# Margin comments on Fischer's formula for a point-contacted rear

## The statement, with its conventions

The device is a PERL cell with a p-type base of thickness $W$. Its rear is covered by a dielectric with circular openings of radius $r$ on a square grid of pitch $p$. Under each opening lies a local boron diffusion. The contacted fraction is $f=\pi r^2/p^2$.

The excess electron density is $n$, the electron diffusion coefficient is $D$, and the base resistivity is $\rho$. The coordinate $z$ runs from the rear plane, $z=0$, to the front edge of the base, $z=W$. Fluxes towards the rear count as positive. $R_b$ is the resistance of one grid cell times its area $p^2$. Fischer's formula reads

$$R_b=\frac{\rho p^2}{2\pi r}\arctan\frac{2W}{r}+\rho W\left(1-e^{-W/p}\right),$$

$$S_{\rm eff}=\frac{D}{W}\left[\frac{R_b}{\rho W}-1+\frac{D}{fWS_{\rm met}}\right]^{-1}+(1-f)\,S_{\rm pass}.$$

**Comment: what "derive" can mean here.** The second line follows from flux balance and a few stated premises. The first line is an interpolation. Its limits can be derived, whereas the arctangent and the exponential that join them are chosen. Each derivation below therefore obtains the limits by its own method and names the point at which a joining function enters.

**Comment: the boundary-value problem.** The density is held at the uniform value $n_0$ on $z=W$, and no carriers are generated between the two planes. With bulk recombination left out, $\nabla^2 n=0$ in the base. Symmetry makes the lateral cell walls reflecting. On the rear plane the flux into the surface is $S_{\rm met}n$ at a contact and $S_{\rm pass}n$ under the dielectric.

**Comment: what "effective" means.** Let $\Phi$ be the particle flux per cell area. A planar rear with velocity $S_{\rm eff}$ must draw the same $\Phi$ from the same $n_0$. The base and the surface then act in series, so

$$\frac{n_0}{\Phi}=\frac WD+\frac1{S_{\rm eff}}.$$

This equation is the origin of the $-1$ in the bracket. It removes the planar path $W/D$, which a one-dimensional cell model already contains.

**Comment: how long the diffusion length must be.** Bulk recombination removes at most $n_0DW/L^2$ per unit area, because $n\le n_0$ everywhere in the base. Leaving it out of the flux balance requires this to be much smaller than $\Phi$. Inserting the series relation gives

$$L^2\gg W^2+\frac{DW}{S_{\rm eff}}.$$

The condition $L\gg W$ is thus necessary, and for $S_{\rm eff}\ll D/W$ the second term sets the stricter demand.

**Comment: what $S_{\rm met}$ means above a boron diffusion.** The rear plane of the model is the base-side edge of the diffused region. Let $J_0$ be the recombination parameter of that region, including its metal contact. In low injection the hole density in the base equals the acceptor density $N_A$, and the recombination current density is $J_0\,nN_A/n_i^2$. Equating it to $qS_{\rm met}n$ gives

$$S_{\rm met}=\frac{J_0N_A}{q\,n_i^2}.$$

The diffused region is taken to be thin compared with $r$ and $W$, so the geometry is unchanged.

## First derivation: flux tubes and a resistor network

**Step 1: translate resistance into diffusion.** An ohmic current density is $-\nabla V/\rho$, and a particle flux density is $-D\nabla n$. Both $V$ and $n$ obey Laplace's equation. For the same geometry and the same kind of boundary conditions, $1/\rho$ therefore plays the role of $D$. Suppose that the contact has the uniform density $n_c$ and that the dielectric is reflecting. Then

$$n_0-n_c=\frac{\Phi\Lambda}{D},\qquad \Lambda=\frac{R_b}{\rho}.$$

The length $\Lambda$ is the thickness of a planar layer with the same resistance per cell area. The resistivity cancels, so $R_b$ carries purely geometrical information. For a single contact drawing $I=\Phi p^2$ particles per unit time, define $\gamma=D(n_0-n_c)/I$. Then $\Lambda=p^2\gamma$.

**Step 2: one contact in a thick base.** Let $s$ be the distance from the contact axis. Oblate spheroids confocal with the disc are labelled by $\zeta\ge0$ through

$$\frac{s^2}{r^2(1+\zeta^2)}+\frac{z^2}{r^2\zeta^2}=1.$$

The function

$$n=n_c+\frac2\pi\,(n_\infty-n_c)\arctan\zeta$$

satisfies Laplace's equation. It equals $n_c$ on the disc, where $\zeta=0$, and tends to $n_\infty$ far away. It is even in $z$ outside the disc, so no flux crosses the dielectric. At a large distance $z$ on the axis, $\zeta=z/r$, and the field becomes radial. The flux through a large hemisphere is

$$I=\lim_{z\to\infty}2\pi z^2D\,\frac{\partial n}{\partial z}=4Dr\,(n_\infty-n_c).$$

Hence $\gamma=1/(4r)$ for $r\ll W$ and an isolated contact.

**Step 3: one contact in a thin base.** For $W\ll r$ the flux runs straight across the base over the contact, apart from a rim whose width is of order $W$. Therefore $\gamma=W/(\pi r^2)$.

**Step 4: a tube that joins the two limits.** Replace the spreading field by a flux tube with cross-section $A(z)=\pi(r^2+c^2z^2)$. This is the first choice of an interpolating form. The tube starts with the contact area, so the thin limit is satisfied for any $c$. Its resistance is

$$\gamma=\int_0^W\frac{dz}{\pi(r^2+c^2z^2)}=\frac{1}{\pi cr}\arctan\frac{cW}{r}.$$

For $W\gg r$ it tends to $1/(2cr)$. Equality with $1/(4r)$ demands $c=2$, and so

$$\gamma=\frac1{2\pi r}\arctan\frac{2W}{r}.$$

The factor 2 inside the arctangent is thus fixed by the disc resistance.

**Step 5: neighbours at wide pitch.** In a base with an isolated contact, the deficit $n_0-n$ vanishes at $z=W$ and has zero slope at $z=0$ outside the contact. It is a sum of terms

$$\cos\frac{(m+\frac12)\pi z}{W}\;K_0\!\left(\frac{(m+\frac12)\pi s}{W}\right),\qquad m=0,1,2,\dots$$

The slowest of them decays over the lateral distance $2W/\pi$. Contacts with $p\gg W$ and $p\gg r$ therefore do not influence one another, and $\Lambda=p^2\gamma$ needs no addition.

**Step 6: neighbours at narrow pitch.** For $p\ll W$ the lateral variations have periods of at most $p$ along the grid axes, and they decay at least as fast as $e^{-2\pi z/p}$ away from the rear. Beyond that layer the flux is uniform. The planar path then contributes $W$ in addition to the spreading near the contacts, which for $r\ll p$ is $p^2/(4r)$ to leading order. So $\Lambda\to W+p^2/(4r)$.

**Step 7: join the pitch limits.** The added length must change from zero to $W$ as $W/p$ grows. Fischer's form takes the weight $1-e^{-W/p}$, which is the second choice. It gives

$$\Lambda=\frac{p^2}{2\pi r}\arctan\frac{2W}{r}+W\left(1-e^{-W/p}\right),$$

and multiplication by $\rho$ gives the stated $R_b$.

**Step 8: build the network.** Split the path $\Lambda/D$ into a planar part $W/D$ and a spreading part $(\Lambda-W)/D$. Call the density at the node between them $n_s$. Behind the node the contact branch has the spreading part in series with the contact itself. The contact passes $fS_{\rm met}n_c$ per cell area, so its resistance is $1/(fS_{\rm met})$. The conductance of the branch is

$$S_c=\left[\frac{\Lambda-W}{D}+\frac1{fS_{\rm met}}\right]^{-1}
=\frac DW\left[\frac{\Lambda}{W}-1+\frac{D}{fWS_{\rm met}}\right]^{-1}.$$

The dielectric covers the fraction $1-f$. Connecting it directly to the node assigns it the density $n_s$ and the conductance $(1-f)S_{\rm pass}$. Parallel conductances add, and the planar part $W/D$ in front of the node is the one removed by the definition of $S_{\rm eff}$. The result is $S_{\rm eff}=S_c+(1-f)S_{\rm pass}$, which is Fischer's formula.

## Second derivation: lateral averages and diffusion modes

This route uses neither the electrical analogy nor flux tubes.

**Step 1: average the diffusion equation.** Let $\bar n(z)$ be the mean of $n$ over the cell at height $z$. Integrating $\nabla^2n=0$ over the cell area, with reflecting side walls, gives $\bar n''(z)=0$. Since $D\bar n'=\Phi$, the mean density at the rear plane is

$$n_s=\bar n(0)=n_0-\frac{\Phi W}{D}.$$

Comparison with the definition of $S_{\rm eff}$ yields $S_{\rm eff}=\Phi/n_s$. The effective velocity is therefore the total flux divided by the laterally averaged density at the rear, whatever the pattern of contacts.

**Step 2: split the flux.** Let $n_c$ now be the mean density over the contact, and $\Phi_c=fS_{\rm met}n_c$ the contact flux per cell area. The integral of $n$ over the dielectric, per cell area, is $n_s-fn_c$. Hence

$$S_{\rm eff}=\frac{\Phi_c}{n_s}+S_{\rm pass}\left(1-f\,\frac{n_c}{n_s}\right).$$

It remains to find how far $n_c$ lies below $n_s$.

**Step 3: expand in modes.** Replace the square cell by a circular one of equal area, with radius $b=p/\sqrt\pi$. The lateral modes are $J_0(k_js)$, where $k_jb$ is the $j$-th positive zero of $J_1$. This makes the wall reflecting. The mean of $J_0^2(k_js)$ over the cell is $J_0^2(k_jb)$.

A mode that vanishes at $z=W$ varies as $\sinh k_j(W-z)$. At $z=0$ the ratio of its amplitude to its slope has the magnitude $\tanh(k_jW)/k_j$. Let the flux density over the contact have the disc profile

$$g(s)=\frac{1}{2\pi r\sqrt{r^2-s^2}},$$

normalised to unit total flux. Its projection on a mode is

$$\int_0^r g(s)J_0(k_js)\,2\pi s\,ds=\frac{\sin k_jr}{k_jr}.$$

Take the lateral drop from the contact flux alone, and average the density over the contact with weight $g$. Then

$$n_s-n_c=\frac{\Phi_c\,\sigma}{D},\qquad
\sigma=\sum_{j\ge1}\frac{\tanh(k_jW)}{k_jJ_0^2(k_jb)}\left(\frac{\sin k_jr}{k_jr}\right)^2 .$$

If the density is uniform over the contact, the weighted mean and the plain mean coincide. The length defined in the first derivation corresponds to $\Lambda=W+\sigma$, where $W$ is the contribution of the mode with $k=0$.

**Step 4: wide pitch.** For $b\to\infty$ the wave numbers are spaced by $\pi/b$, and $J_0^2(k_jb)\to2/(\pi k_jb)$. The sum turns into an integral, so that to leading order

$$\Lambda\to\frac{p^2}{2\pi}\int_0^\infty\tanh(kW)\left(\frac{\sin kr}{kr}\right)^2dk .$$

No separate term $W$ stands beside the integral. A numerical comparison makes this visible for $W=r$ and $b=5r$. The first 800 modes together with the term $W$ give $\Lambda/r=$ 12.30, and the integral gives 12.32.

For $W\gg r$ the hyperbolic tangent may be set to 1. The profile $g$ then produces a uniform density on the disc, because Weber's integral gives

$$\int_0^\infty\frac{\sin kr}{kr}\,J_0(ks)\,dk=\frac{\pi}{2r}\qquad(s<r).$$

Division by $2\pi$ and multiplication by $p^2$ give $\Lambda\to p^2/(4r)$.

For $W\ll r$ the factor $\tanh(kW)/k$ tends to $W$ for every fixed $k$. The density drop at a point is then $W/D$ times the flux density at that point. A uniform contact density now requires the uniform flux density $I/(\pi r^2)$ in place of $g$, and $\Lambda\to p^2W/(\pi r^2)$.

**Step 5: narrow pitch.** For $W\gg p$ every $\tanh(k_jW)$ tends to 1, and $\sigma$ no longer depends on $W$. For $r\ll p$ many modes contribute before $\sin(k_jr)/(k_jr)$ falls off, and the sum again approaches its integral $p^2/(4r)$ to leading order. Thus $\Lambda\to W+p^2/(4r)$.

**Step 6: fit the limits.** Take the form $p^2(\alpha/r)\arctan(\beta W/r)$ for the isolated contact. The thin limit requires $\alpha\beta=1/\pi$, and the thick limit requires $\alpha\pi/2=1/4$. The solution is $\alpha=1/(2\pi)$ and $\beta=2$. The separate planar term is absent at wide pitch and equals $W$ at narrow pitch. Choosing $W(1-e^{-W/p})$ for it reproduces Fischer's $\Lambda=R_b/\rho$.

**Step 7: insert the drop.** With $n_c=\Phi_c/(fS_{\rm met})$ and $\sigma=\Lambda-W$,

$$\frac{n_s}{\Phi_c}=\frac{\Lambda-W}{D}+\frac{1}{fS_{\rm met}} .$$

The inverse is the first term of $S_{\rm eff}$. In the second term of Step 2, setting $n_c/n_s=1$ gives $(1-f)S_{\rm pass}$ and completes the formula.

**Comment: the size of the last replacement.** Since $\sigma>0$, the ratio $n_c/n_s$ lies between 0 and 1. At given $n_c/n_s$ the factor of $S_{\rm pass}$ lies between $1-f$ and 1. The replacement therefore lowers the dielectric term by at most $fS_{\rm pass}$.

**Comment: a check on the factor $1-f$.** Let both surfaces have the same velocity $S$, and let $S\to0$. The bracket is then dominated by $D/(fWS)$, and the contact term tends to $fS$. Adding $(1-f)S$ gives $S_{\rm eff}=S$, as a uniform rear requires.

## Numbers for a model PERL cell

All parameters in this section are assumed. The geometry is $W=$ 200 µm, $p=$ 250 µm and $r=$ 10 µm, so the contacts cover 0.503 % of the rear. The base has $D=$ 30 cm²/s, $N_A=$ 1.5 × 10¹⁶ cm⁻³ and $n_i=$ 10¹⁰ cm⁻³. The local diffusion has $J_0=$ 5 × 10⁻¹³ A/cm², and the dielectric has $S_{\rm pass}=$ 5 cm/s. For comparison, a contact without the diffusion is assigned $S_{\rm met}=$ 10⁶ cm/s.

**The geometric length.** Fischer's expression gives $\Lambda=$ 1648 µm. The mode sum for the circular cell, cut after 800 terms, gives 1604 µm. The two differ by less than 5.00 %.

**The two contacts.** The table uses the same $\Lambda$ in both rows.

| Contact | $S_{\rm met}$ (cm/s) | contact term (cm/s) | $S_{\rm eff}$ (cm/s) |
|---|---|---|---|
| local boron diffusion | 468 | 2.33 | 7.30 |
| no diffusion | 10⁶ | 199 | 204 |

**Comment: which part of the bracket rules.** For isolated contacts with $r\ll W$, the spreading length is $p^2/(4r)$ and the contact contributes $D/(fS_{\rm met})$. Their ratio is

$$\frac{p^2/(4r)}{D/(fS_{\rm met})}=\frac{\pi rS_{\rm met}}{4D}.$$

It is 0.0123 with the local diffusion and 26.2 without it. In the model, recombination in the diffused region limits the first case, and diffusion towards the openings limits the second.

The plot below shows the contact term against $S_{\rm met}$, with $W=$ 200 µm, $p=$ 250 µm, $r=$ 10 µm and $D=$ 30 cm²/s held fixed. It follows $fS_{\rm met}$ at low $S_{\rm met}$ and levels off at $D/(\Lambda-W)$; the two limits cross at $S_{\rm met}=$ 4.1 × 10⁴ cm/s. The contact with the local diffusion lies on the rising part, and the one without it lies close to the plateau.

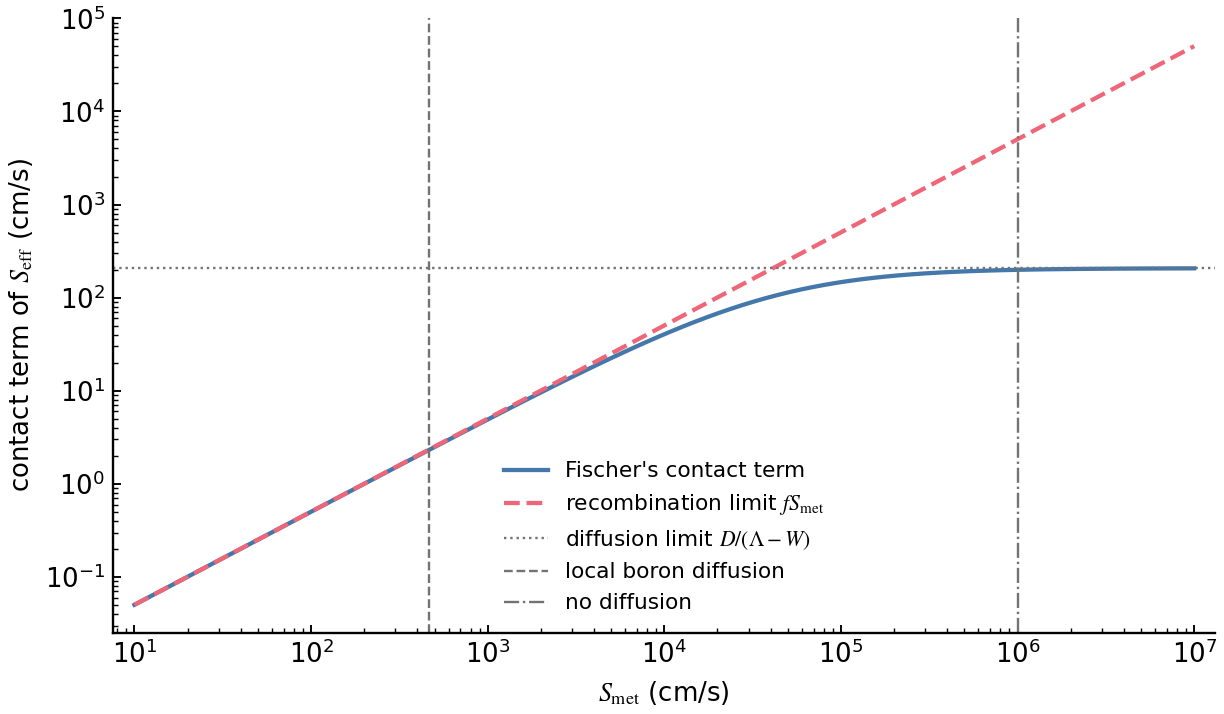

**Comment: the required diffusion length.** The right-hand side of the condition on $L^2$ is the square of 0.287 cm for the diffused contact. This exceeds $W$ by a factor of 14.4, so $L\gg W$ alone does not justify leaving out bulk recombination here.

**Comment: the price of the arctangent.** At $W=r$ and $b=5r$, the case used in the second derivation, Fischer's expression gives $\Lambda/r=$ 13.95. This is 13 % above the mode sum. Correct limits do not guarantee the same accuracy between them.

## What each route assumes

**Both routes** assume:

- a uniform density $n_0$ at the front edge of the base, no generation inside it, and low injection;
- $L^2\gg W^2+DW/S_{\rm eff}$;
- one density for the whole contact when spreading and contact recombination are put in series;
- a lateral density drop set by the contact flux alone;
- the arctangent and the weight $1-e^{-W/p}$ as joining functions.

**The first route** also assumes that the spreading field can be represented by a tube of quadratic cross-section, and that the dielectric sees the node density $n_s$. It keeps the square grid and takes the disc resistance from spheroidal coordinates.

**The second route** also assumes a circular cell of equal area and the disc profile $g$ in the mode sum. It derives the meaning of $n_s$ as a lateral average, and replaces $n_c/n_s$ by 1 in the dielectric term alone.

**Comment: uniform density or uniform flux.** The third shared premise can be tested at its opposite extreme. For $rS_{\rm met}/D\to0$ the density varies little over the contact, and the flux density $S_{\rm met}n$ becomes uniform. The projection on a mode is then $2J_1(kr)/(kr)$, and for an isolated contact in a thick base

$$\gamma=\frac1{2\pi}\int_0^\infty\left(\frac{2J_1(kr)}{kr}\right)^2dk=\frac{8}{3\pi^2r}.$$

This exceeds $1/(4r)$ by 8.08 %. In the same limit the ratio $\pi rS_{\rm met}/(4D)$ tends to zero, so the changed spreading term loses its weight in the bracket.